PHOSPHINE JAMMING WITH A THREE-DIMER SITE REQUIREMENT

Student: I dose clean Si(100) with phosphine to make a buried delta layer. If each molecule needs three neighbouring bare dimers in a row, a long dose should fill the row and leave one phosphorus atom per three dimers. Why would the answer be anything else?

Lecturer: Because a claim, once made, stays where it fell. Two claims can leave one or two bare dimers between them, and such a gap is too short for another molecule. To count the gaps, I fix the model by four premises.

(a) A dimer row is infinitely long, all its dimers are bare at time t = 0, and different rows do not influence each other.
(b) Call any three consecutive dimers of a row a window. Attempts on each window arrive as a Poisson process with rate r(t), the same for all windows and independent from window to window.
(c) An attempt succeeds if all three dimers are bare. It then claims all three and deposits one P atom. Otherwise the molecule leaves and changes nothing.
(d) Claims are permanent: there is no desorption and no motion along the row.

"Filled" means claimed by a molecule, so the filled fraction θ counts dimers, and the number of P atoms per dimer is θ/3.

Student: The pressure in my chamber drifts during the dose. Does that spoil a constant rate?

Lecturer: Premise (b) lets r depend on time. I measure progress by τ = ∫ r dt′, taken from 0 to t, which is the mean number of attempts per window. In terms of τ each window is attempted at unit rate. The state reached as τ → ∞ therefore does not depend on how r varied.

Student: Then I can write the answer at once. A window is bare with probability (1 − θ)³, and each success fills three dimers, so dθ/dτ = 3(1 − θ)³.

Lecturer: Solve it. With E = 1 − θ and E(0) = 1 you get E = 1/√(1 + 6τ), which tends to zero. Your equation fills the row completely, although premises (c) and (d) permit permanent gaps. The faulty step is the cube, which treats neighbouring dimers as independent. One claim fills three neighbours together, so they are correlated.

Student: What replaces the cube?

Lecturer: Probabilities for whole strings. Let Eₙ(τ) be the probability that n given consecutive dimers are all bare. By premise (a) it does not depend on where the string lies, and Eₙ(0) = 1. Take n ≥ 2 and list the windows that overlap the string:

- n − 2 windows lie entirely inside it;
- 2 windows stick out by one dimer, one at each end;
- 2 windows stick out by two dimers, one at each end.

During a short interval dτ each window is attempted with probability dτ, and two attempts on this finite set have a probability of order dτ². The string is lost if it was bare and the attempted window was bare too. For an inside window this requires n bare dimers. For a window sticking out by one it requires n + 1, and for one sticking out by two it requires n + 2. Hence

dEₙ/dτ = −[(n − 2)Eₙ + 2Eₙ₊₁ + 2Eₙ₊₂],  n ≥ 2.  (1)

A single dimer belongs to three windows, and each of them needs three bare dimers:

dE₁/dτ = −3E₃.  (2)

Student: Equation (1) for n calls for n + 1 and n + 2, and those call for more. It never closes.

Lecturer: It closes once we see how Eₙ depends on n. Suppose the string is bare at τ. Then none of its n − 2 inside windows has been attempted, since such an attempt would have succeeded. The probability of no attempt on n − 2 independent windows is e^(−(n−2)τ). What remains concerns events at the two ends, which suggests a factor g(τ) that does not depend on n:

Eₙ(τ) = e^(−(n−2)τ) g(τ),  g(0) = 1,  n ≥ 2.  (3)

Put (3) into (1) and divide by e^(−(n−2)τ):

dg/dτ − (n − 2)g = −(n − 2)g − 2e^(−τ)g − 2e^(−2τ)g.

The terms with n − 2 cancel, and one equation serves every n:

dg/dτ = −2[e^(−τ) + e^(−2τ)] g.

Dividing by g and integrating from 0 to τ gives

g(τ) = exp[−2(1 − e^(−τ)) − (1 − e^(−2τ))].  (4)

Student: You guessed a form and it fits. An infinite set of equations might have another solution with the same start.

Lecturer: Not among bounded solutions, and probabilities are bounded. Let Dₙ be the difference between the true Eₙ and the form (3). Both lie between 0 and 1, so |Dₙ| ≤ 1, and Dₙ(0) = 0. Equation (1) is linear, so Dₙ obeys it as well. Integrating it with the factor e^((n−2)τ) gives

Dₙ(τ) = −∫ e^(−(n−2)(τ−s)) [2Dₙ₊₁(s) + 2Dₙ₊₂(s)] ds,  s from 0 to τ.

Let S be the least upper bound of |Dₙ(τ)| over all n ≥ 2 and all τ between 0 and T. The exponential is at most 1 and the bracket at most 4S in size, so S ≤ 4T·S. For T = 1/8 this reads S ≤ S/2, which forces S = 0. Now start again at τ = 1/8, where all Dₙ vanish, and repeat. Successive steps cover every finite τ, so (3) with (4) is the solution.

Student: Then why not set n = 1 in (3) and read off the bare fraction?

Lecturer: Because (1) was derived for n ≥ 2. Setting n = 1 there would count "n − 2 = −1" inside windows. The single dimer has its own equation, (2). With E₃ = e^(−τ)g it gives

θ(τ) = 1 − E₁(τ) = 3 ∫ e^(−s) g(s) ds,  s from 0 to τ.

Substitute u = e^(−s), so that du = −e^(−s) ds. The limits s = 0 and s = τ become u = 1 and u = e^(−τ). Reversing them absorbs the minus sign:

θ(τ) = 3 ∫ exp[−2(1 − u) − (1 − u²)] du,  u from e^(−τ) to 1.  (5)

As τ → ∞ the lower limit goes to 0, and the jammed filled fraction is

θ_J = 3 ∫ exp[−2(1 − u) − (1 − u²)] du,  u from 0 to 1
  = 0.8237.  (6)

The exponent equals (1 + u)² − 4, so with v = 1 + u the same result is θ_J = 3e^(−4) ∫ exp(v²) dv, v from 1 to 2.

Replacing the cube (1 − θ)³ by string probabilities changes how the row fills, as the plot of θ against τ shows for (5) and for your equation, both starting from a bare row. The curve from (5) rises faster at first and then levels off at θ_J, while yours crosses it later and keeps climbing past the jammed value.

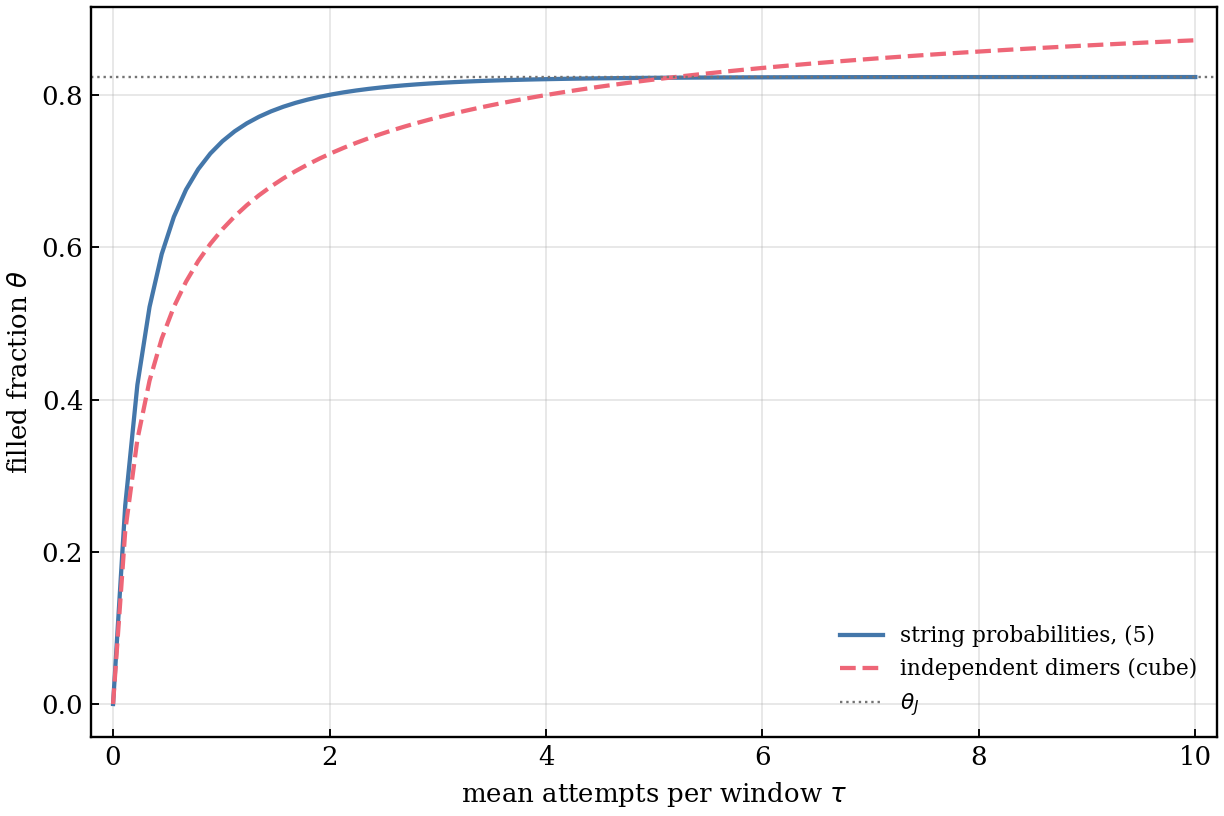

Student: So the phosphorus content is 0.824 per dimer?

Lecturer: No, that is the fraction of dimers claimed. One P atom stands for three claimed dimers, so there are θ_J/3 = 0.275 P atoms per dimer. A dimer consists of two surface atoms, which makes θ_J/6 = 0.137 P atoms per surface atom. Your perfect packing would have given 1/3 and 1/6.

Student: Can you tell me what the missing part looks like?

Lecturer: Yes, from (3) and (4). For n ≥ 3 the factor e^(−(n−2)τ) sends Eₙ to zero, so every gap in the jammed row has one or two dimers. For n = 2 we have E₂ = g, which tends to e^(−3). A gap of two contains one bare neighbouring pair and a gap of one contains none. There are therefore e^(−3) = 0.0498 two-dimer gaps per dimer of the row. The remaining bare dimers stand alone, and their number per dimer is

1 − θ_J − 2e^(−3) = 0.0768.

Student: I would trust this more if it came out of a calculation without strings and differential equations.

Lecturer: Then take a finite row of L bare dimers with closed ends and let M_L be the mean number of molecules it holds when jammed. For L = 0, 1, 2 nothing fits, so M_L = 0. For L ≥ 3 the first success falls on each of the L − 2 windows with equal probability, because their rates are equal. It leaves j bare dimers on the left and L − 3 − j on the right, with j from 0 to L − 3. No usable window spans the claim, so the two parts then fill independently. Averaging over j, and noting that left and right contribute equal sums, gives

M_L = 1 + [2/(L − 2)] (M₀ + M₁ + … + M_(L−3)).  (7)

If the increment M_L − M_(L−1) settles to a value, M_L/L tends to that same value, the number of molecules per dimer in a long row. Working (7) up to L = 30 gives M₃₀ − M₂₉ = 0.274551, while θ_J/3 from (6) is 0.274551.

Student: And the two-dimer gaps?

Lecturer: Their mean number G_L obeys the same recursion without the leading 1, since a claim is not a gap. It starts from G₀ = G₁ = 0 and G₂ = 1. The increment G₃₀ − G₂₉ is 0.0497871, and e^(−3) is 0.0497871.

Student: My dose ends after a finite time. How far from jamming do I stop?

Lecturer: Subtract (5) from (6) and write x = e^(−τ). The shortfall is

θ_J − θ(τ) = 3e^(−3) ∫ exp(2u + u²) du,  u from 0 to x.

The integrand rises from 1 to exp(2x + x²), so the shortfall lies between 3e^(−3)x and 3e^(−3)x·exp(2x + x²). At late times it falls as e^(−τ), because the last usable gaps are single windows, each waiting for its own attempt.

Student: Put in numbers for my delta layer.

Lecturer: Take a model Si(100) surface with an assumed density of surface atoms N_s = 7 × 10¹⁴ cm⁻² and an assumed constant attempt rate r = 0.02 s⁻¹ per window. Dose for t = 200 s. I also assume that overgrowth buries every deposited P atom in the layer.

The dose parameter is τ = rt = 4.0, so x = e^(−τ) = 0.0183. Equation (5) gives θ = 0.8209, which is 0.0028 below θ_J. The sheet density of phosphorus is

N_P = θN_s/6 = 9.58 × 10¹³ cm⁻².

An unlimited dose of the same model surface would give θ_J N_s/6 = 9.61 × 10¹³ cm⁻², and perfect packing would give N_s/6 = 1.17 × 10¹⁴ cm⁻². The difference between the last two values is the phosphorus kept out by one- and two-dimer gaps, and under premises (a) to (d) no longer dose can add it.